# Isotope effect as a measure of the correlation factor: B-10 and B-11 in silicon

## Result and conventions

I want the correlation factor of boron diffusion in silicon from the ratio of two diffusion coefficients. Isotope $a$ is B-10 and isotope $b$ is B-11. The claim is

$$
E\equiv\frac{D_a/D_b-1}{\sqrt{m_b/m_a}-1}=f_a\,\Delta K ,\qquad f_a=\frac{u}{u+w_a}.
$$

The symbols are fixed as follows.

- $w_a$ and $w_b$ are the rates at which a boron atom of the given isotope exchanges with a defect that stands ready beside it.
- $u$ is a rate made up of defect moves in which boron stays on its site. It is the same for both isotopes.
- $f_a$ belongs to the isotope in the numerator of $D_a/D_b$.
- $\Delta K$ compares the ratio of jump rates with the ratio of free-particle speeds:

$$
\Delta K\equiv\frac{w_a/w_b-1}{\sqrt{m_b/m_a}-1}.
$$

I shall show that $\Delta K$ tends to a kinetic-energy fraction $\kappa$ as $m_a\to m_b$. Let $e$ be the displacement pattern of the unstable mode at the saddle point, $e_t$ its part on the boron atom, $m$ the boron mass and $M$ the diagonal mass matrix. Then

$$
\kappa=\frac{m|e_t|^2}{e^{T}Me},\qquad 0\le\kappa\le1 .
$$

For motion $q=e\,\xi(t)$ the boron atom carries the kinetic energy $\tfrac12m|e_t|^2\dot\xi^2$ out of the total $\tfrac12e^TMe\,\dot\xi^2$, so $\kappa$ is boron's share.

I take $x$ along a cube edge of the diamond structure. Each nearest-neighbour step then has the component $+\ell$ or $-\ell$ along $x$. A defect is called ready when it can carry boron through one such step, and $n$ is the equilibrium probability that one is ready. With classical nuclei $n$ depends on the potential energy alone, so it is the same for both isotopes. Both isotopes are dilute: each boron atom meets its defects independently of the other boron atoms.

## Route 1: random walk and normal modes

### From jumps to the diffusion coefficient

After $N$ jumps the displacement along $x$ is $X_N$. The correlation factor is defined by

$$
f=\lim_{N\to\infty}\frac{\langle X_N^2\rangle}{N\ell^2}.
$$

In a long time $\tau$ a boron atom makes on average $N=nw\tau$ jumps. With $\langle X^2\rangle=2D\tau$ this gives

$$
D=\tfrac12\,n\,\ell^2\,w f .
$$

The factor $\tfrac12n\ell^2$ cancels between the isotopes. I now insert the premise $f=u/(u+w)$ with a common $u$:

$$
\frac{D_a}{D_b}=\frac{w_a}{w_b}\,\frac{u+w_b}{u+w_a}.
$$

Subtracting one and collecting over the common denominator,

$$
\frac{D_a}{D_b}-1=\frac{w_a(u+w_b)-w_b(u+w_a)}{w_b(u+w_a)}
=\frac{u\,(w_a-w_b)}{w_b(u+w_a)}
=f_a\left(\frac{w_a}{w_b}-1\right).
$$

The product $w_aw_b$ has dropped out, and no expansion was made. Division by $\sqrt{m_b/m_a}-1$ gives $E=f_a\Delta K$ for finite mass differences.

### From masses to jump rates

What remains is the content of $\Delta K$. In classical harmonic transition-state theory, Vineyard's formula for the exchange rate is

$$
w=\frac{1}{2\pi}\,\frac{\prod_i\omega_i}{\prod_i'\omega_i^{S}}\;e^{-\Delta U/k_BT}.
$$

Here $\omega_i$ are the angular frequencies at the starting minimum, $\omega_i^S$ those of the stable modes at the saddle point, and $\Delta U$ is the difference in potential energy. The prime leaves out the unstable mode, whose squared frequency is $-\omega_*^2$.

Let $K_0$ and $K_S$ be the force-constant matrices at the minimum and at the saddle point. The product of the eigenvalues of $M^{-1}K$ is $\det K/\det M$, so

$$
\prod_i\omega_i^2=\frac{\det K_0}{\det M},\qquad
\omega_*^2\prod_i{}'(\omega_i^S)^2=\frac{|\det K_S|}{\det M}.
$$

In the quotient $\det M$ cancels:

$$
w=\frac{\omega_*}{2\pi}\sqrt{\frac{\det K_0}{|\det K_S|}}\;e^{-\Delta U/k_BT}.
$$

The potential energy is common to the isotopes, so $w_a/w_b=\omega_{*a}/\omega_{*b}$.

The unstable mode obeys $K_Se=-\omega_*^2Me$. I differentiate with respect to the boron mass $m$ and multiply from the left by $e^T$. The terms with $de/dm$ cancel because $e^TK_S=-\omega_*^2e^TM$. This leaves

$$
\frac{d\omega_*^2}{dm}\,e^TMe+\omega_*^2|e_t|^2=0,
\qquad\text{hence}\qquad
\frac{d\ln\omega_*}{d\ln m}=-\frac{\kappa}{2}.
$$

Integration over the boron mass gives

$$
\ln\frac{w_a}{w_b}=\frac12\int_{m_a}^{m_b}\kappa(m)\,\frac{dm}{m}.
$$

Two consequences follow. With $\delta=\ln(m_b/m_a)$, the numerator of $\Delta K$ is $\tfrac12\kappa\delta+O(\delta^2)$ and its denominator is $\tfrac12\delta+O(\delta^2)$, so $\Delta K\to\kappa$ as $\delta\to0$. For $m_a<m_b$ the bounds on $\kappa$ give $1\le w_a/w_b\le\sqrt{m_b/m_a}$, so $0\le\Delta K\le1$ for finite mass differences too.

### A two-coordinate saddle point

I test this on a model with one boron coordinate and one coordinate of a silicon neighbour. In units of a common force constant its saddle-point matrix is

$$
K_S=\begin{pmatrix}-h_B&h_C\\h_C&h_S\end{pmatrix},
$$

with assumed entries $h_B$ = 1, $h_C$ = 1 and $h_S$ = 1.5. The masses are 10.0129 amu for B-10, 11.0093 amu for B-11 and 28.0855 amu for silicon. Writing $m_S$ for the silicon mass, I find from the $2\times2$ eigenvalue problem

$$
\omega_*^2=\frac12\left[\frac{h_B}{m}-\frac{h_S}{m_S}+\sqrt{\left(\frac{h_B}{m}+\frac{h_S}{m_S}\right)^2+\frac{4h_C^2}{m\,m_S}}\,\right],
$$

$$
\kappa=\left[1+\frac{h_C^2/(m\,m_S)}{(h_S/m_S+\omega_*^2)^2}\right]^{-1}.
$$

The model gives $w_a/w_b$ = 1.0433, whereas $\sqrt{m_b/m_a}$ = 1.0486. Hence $\Delta K$ = 0.8913, beside the kinetic-energy fraction $\kappa$ = 0.8926 evaluated at the B-11 mass. These are values of the model saddle point.

## Route 2: steady drift and the least flux through a plane

### The diffusion coefficient from a balance of flows

Here I do not put in a correlation factor. I pull on boron with a small force $\phi$ along $x$ and calculate its steady drift.

Let $n_+$ and $n_-$ be the probabilities that a defect is ready to carry boron towards $+x$ and $-x$. An exchange towards $+x$ turns a plus configuration into a minus configuration, since the defect ends up behind the boron atom. Detailed balance requires the forward and backward exchange rates to have the ratio $e^{\phi\ell/k_BT}$. To first order in the force they are

$$
w(1+\varepsilon)\quad\text{and}\quad w(1-\varepsilon),\qquad \varepsilon=\frac{\phi\ell}{2k_BT}.
$$

With $\Delta=n_+-n_-$ and $n=n_++n_-$, the net number of forward jumps per unit time is

$$
J=w(1+\varepsilon)n_+-w(1-\varepsilon)n_-=w(\Delta+\varepsilon n).
$$

By symmetry $n$ has no term linear in $\phi$, so its equilibrium value serves here.

The jumps carry probability from plus to minus configurations at the rate $J$. In the steady state, defect moves with boron at rest must bring it back at the same rate. Those moves obey linear rate equations that contain neither $w$ nor $\phi$. Their steady response to the flow is therefore proportional to $J$, and I define $u$ by

$$
J=u\,(n_--n_+)=-u\Delta .
$$

Eliminating $\Delta$,

$$
J=w\left(\varepsilon n-\frac Ju\right)\quad\Longrightarrow\quad J=\varepsilon n\,\frac{uw}{u+w}.
$$

The drift velocity is $\ell J$, and the Einstein relation gives $D=\ell Jk_BT/\phi$:

$$
D=\tfrac12n\ell^2\,\frac{uw}{u+w},
\qquad
\frac1D=\frac{2}{n\ell^2}\left(\frac1w+\frac1u\right).
$$

If the return flow were infinitely fast ($u\to\infty$), $\Delta$ would vanish and the coefficient would be $\tfrac12n\ell^2w$. The quotient of the two is the correlation factor, $f=u/(u+w)$.

The second form has two resistances in series, and the isotope mass enters the first alone. That first resistance has the share

$$
\frac{1/w}{1/w+1/u}=\frac{u}{u+w}=f
$$

of the total. A small change of isotope therefore gives $d\ln D=f\,d\ln w$.

### The exchange rate as a least flux

For $w$ I count crossings of a plane through the saddle point, in the space of all atomic coordinates $q$ measured from that point. The plane is $\nu^Tq=0$. The velocity component $\nu^T\dot q$ is Gaussian with variance $k_BT\,\nu^TM^{-1}\nu$, so its mean positive part is

$$
\sqrt{\frac{k_BT\,\nu^TM^{-1}\nu}{2\pi}} .
$$

This multiplies the probability density on the plane. For a saddle point with matrix $K_S$ in $d$ coordinates, the Gaussian integral is

$$
\int\delta(\nu^Tq)\,e^{-q^TK_Sq/2k_BT}\,dq
=\frac{(2\pi k_BT)^{(d-1)/2}}{\sqrt{\det K_S\;\nu^TK_S^{-1}\nu}} ,
$$

provided $\nu^TK_S^{-1}\nu<0$, which makes the energy on the plane a minimum at the saddle point. Both factors under the root are negative. The one-way flux is thus

$$
W(\nu,m)=A\sqrt{\frac{\nu^TM^{-1}\nu}{-\,\nu^TK_S^{-1}\nu}} ,
$$

where $A$ contains potential energies and temperature but no masses. I take $w$ as the least value of $W$ over the planes.

To find it I use mass-normalised modes $y_k$ of the saddle point and set $c_k=y_k^T\nu$. Then

$$
\frac{W^2}{A^2}=\frac{c_*^2+\sum_k'c_k^2}{c_*^2/\omega_*^2-\sum_k'c_k^2/\omega_k^2}\;\ge\;\omega_*^2 ,
$$

with equality when each $c_k$ of a stable mode vanishes. The best plane has $\nu\propto Me$.

At a minimum the derivative with respect to $\nu$ is zero. A small change of mass can therefore be followed with the plane held fixed:

$$
\frac{d\ln w}{d\ln m}=\left.\frac{\partial\ln W}{\partial\ln m}\right|_{\nu}
=-\frac12\,\frac{|\nu_t|^2/m}{\nu^TM^{-1}\nu}
=-\frac12\,\frac{m|e_t|^2}{e^TMe}=-\frac{\kappa}{2}.
$$

For the two-coordinate saddle point with B-11 I write $\nu=(1,t)$. The flux is least at $t$ = −0.554, and the boron share of $\nu^TM^{-1}\nu$ there is 0.8926, the kinetic-energy fraction found from the mode.

### Joining the two parts

For isotopes of similar mass, going from $b$ to $a$ changes $\ln m$ by $-\delta$. To first order,

$$
\frac{D_a}{D_b}-1=f\left(\frac{w_a}{w_b}-1\right)=\tfrac12f\kappa\,\delta,
\qquad
\sqrt{\frac{m_b}{m_a}}-1=\tfrac12\delta .
$$

The quotient is $f\kappa$. This is the limit of $f_a\Delta K$ for $m_a\to m_b$, in which $f_a$ and $f_b$ coincide.

### A four-state check of the return flow

The rate $u$ need not belong to a single defect move. Let the defect occupy four states in a ring: near on the plus side, far on the plus side, far on the minus side, near on the minus side. The near–far rates are $g_1$, the far–far rate is $g_2$, and boron exchange joins the two near states at rate $w$. The return flow $J$ passes through three links, so

$$
n_--n_+=J\left(\frac{2}{g_1}+\frac1{g_2}\right),
\qquad u=\frac{g_1g_2}{g_1+2g_2}.
$$

All four states are equally probable in equilibrium, hence $n=\tfrac12$ and

$$
D=\frac{\ell^2}{4}\,\frac{uw}{u+w}.
$$

For an independent evaluation I multiply each forward exchange term of the rate matrix by $e^\theta$ and each backward one by $e^{-\theta}$. Its largest eigenvalue $\lambda(\theta)$ is the long-time growth rate of $\langle e^{\theta X/\ell}\rangle$, so $D=\tfrac12\ell^2\lambda''(0)$. The characteristic polynomial returns the same $D$.

With assumed rates $g_1$ = 8 and $g_2$ = 4 in units of $w_b$, the ring has $u/w_b$ = 2. Together with the model saddle point it gives:

| Quantity | Model value |
|---|---|
| $f_a$ (B-10) | 0.6572 |
| $f_b$ (B-11) | 0.6667 |
| $D_a/D_b$ | 1.0285 |
| $E$ | 0.5858 |
| $f_a\Delta K$ | 0.5858 |
| $f_b\Delta K$ | 0.5942 |

The last two rows show what the label on $f$ does at a finite mass difference: $E$ agrees with the product that contains $f_a$.

## What each route assumes

Both routes use these premises:

- The nuclei are classical, and both isotopes move in the same potential energy.
- The saddle point is harmonic, and crossings are counted without recrossing.
- The isotopes are dilute and diffuse by one mechanism with one exchange rate $w$ each.
- Boron takes no part in the unstable modes of the other defect moves, which makes $u$ common to the isotopes.

Route 1 takes the form $f=u/(u+w)$ as given. It also needs a harmonic starting minimum, because Vineyard's formula contains its frequencies. In return it holds for finite mass differences, with $f_a$ and the finite $\Delta K$.

Route 2 derives the form of $f$. For this it needs detailed balance, the linear response to a small force, steps of one length along $x$, exchanges that turn plus into minus configurations, and symmetry among the ready configurations on each side. The starting minimum may be anharmonic, since its configuration integral is contained in $A$. The mass dependence is obtained to first order, so this route yields $f\kappa$.

## Reading the correlation factor from a ratio

Since $0\le\Delta K\le1$ for $m_a<m_b$, a positive $E$ sets a lower bound, $f_a\ge E$, without a model of the saddle point. A value of $f_a$ itself requires $\Delta K$.

As an exercise I take a made-up reading $D_a/D_b$ = 1.025 with an uncertainty of 0.002. Then $E$ = 0.515, which is the lower bound on $f_a$. With $\Delta K$ from the model saddle point,

$$
f_a=\frac{E}{\Delta K},\qquad \frac{u}{w_a}=\frac{f_a}{1-f_a},
$$

which gives $f_a$ = 0.577 and $u/w_a$ = 1.37. At fixed $\Delta K$ the factor $f_a$ is linear in the measured ratio, so an error $\sigma$ of the ratio becomes

$$
\sigma_f=\frac{\sigma}{\Delta K\left(\sqrt{m_b/m_a}-1\right)} .
$$

Here $\sigma_f$ = 0.046. The small mass step between the isotopes and the division by $\Delta K$ together multiply the error of the ratio by 23.1.

The step from the reading to $u/w_a$ inverts $E=f_a\Delta K$, plotted here against $u/w_a$ with $\Delta K$ held at the model value 0.8913 and at its upper limit 1, where $E$ equals $f_a$. The made-up reading meets the model curve at $u/w_a$ = 1.37 and the limiting curve at the smaller value 1.06. Each curve levels off at its $\Delta K$ for $u\gg w_a$, where $E$ hardly distinguishes one value of $u/w_a$ from another.

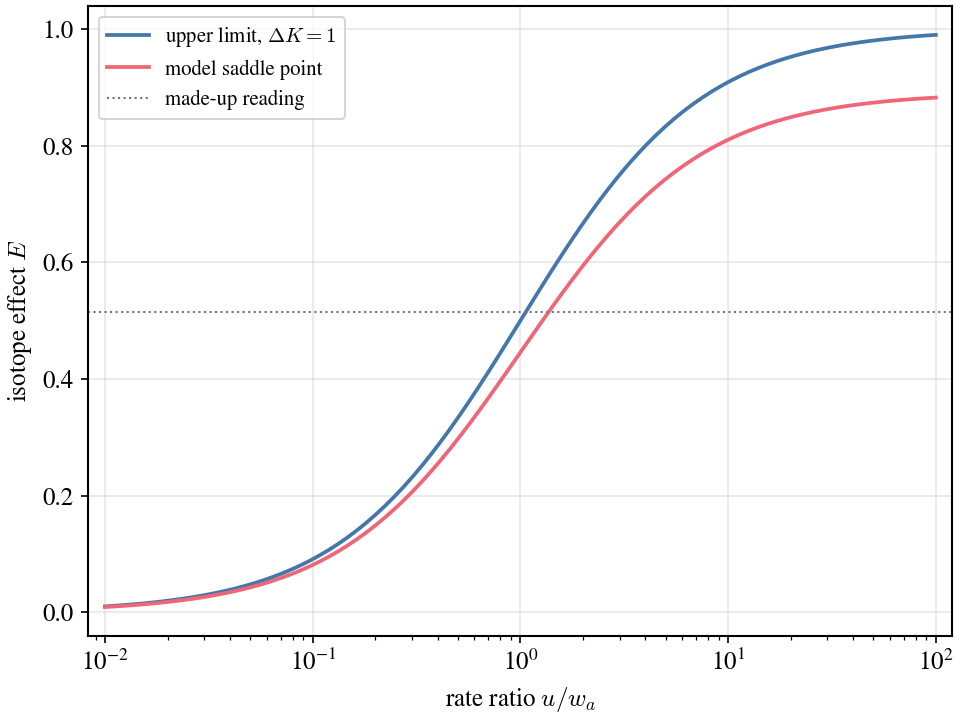

